A stretched film on a thick substrate holds no misfit dislocations at equilibrium until it passes a critical thickness $h_c$. The curves come from isotropic elasticity, for straight edge dislocations under a flat surface. Colours mark the share of misfit relieved across one parallel family; a square network adds a perpendicular one.

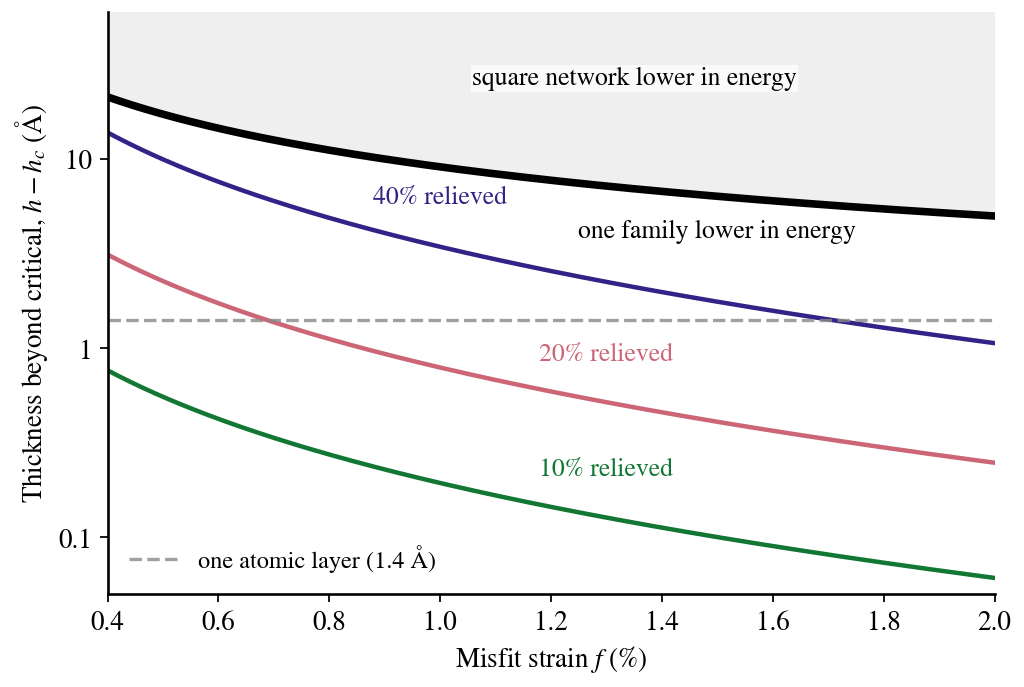

**1. A film exactly at $h_c$ gains one atomic layer. When does its equilibrium relief exceed 40%?**

At misfits to the right of the point where the blue curve drops through the dashed line. There, 40% relief needs less than one layer.

**2. What does doubling the relief cost?**

At any misfit, green to salmon is a factor of about four in excess thickness. The repulsive energy between distant lines falls as $1/\text{distance}^2$, so the energy cost of adding a line grows as density squared, while the gain grows linearly with $h-h_c$.

**3. Does the square network matter in that first layer?**

No. The black curve never falls below about 5 Å, or $5/1.4\approx3.6$ layers. Any positive crossing energy, neglected here, would raise it.

**4. Suppose $h_c$ falls at random between two complete layers. How often is the first layer beyond it under 10% relieved?**

Divide the green curve's height by 1.4 Å. At 0.4% misfit, $0.76/1.4$ is about half the cases; at 2%, $0.06/1.4$ is about 4%.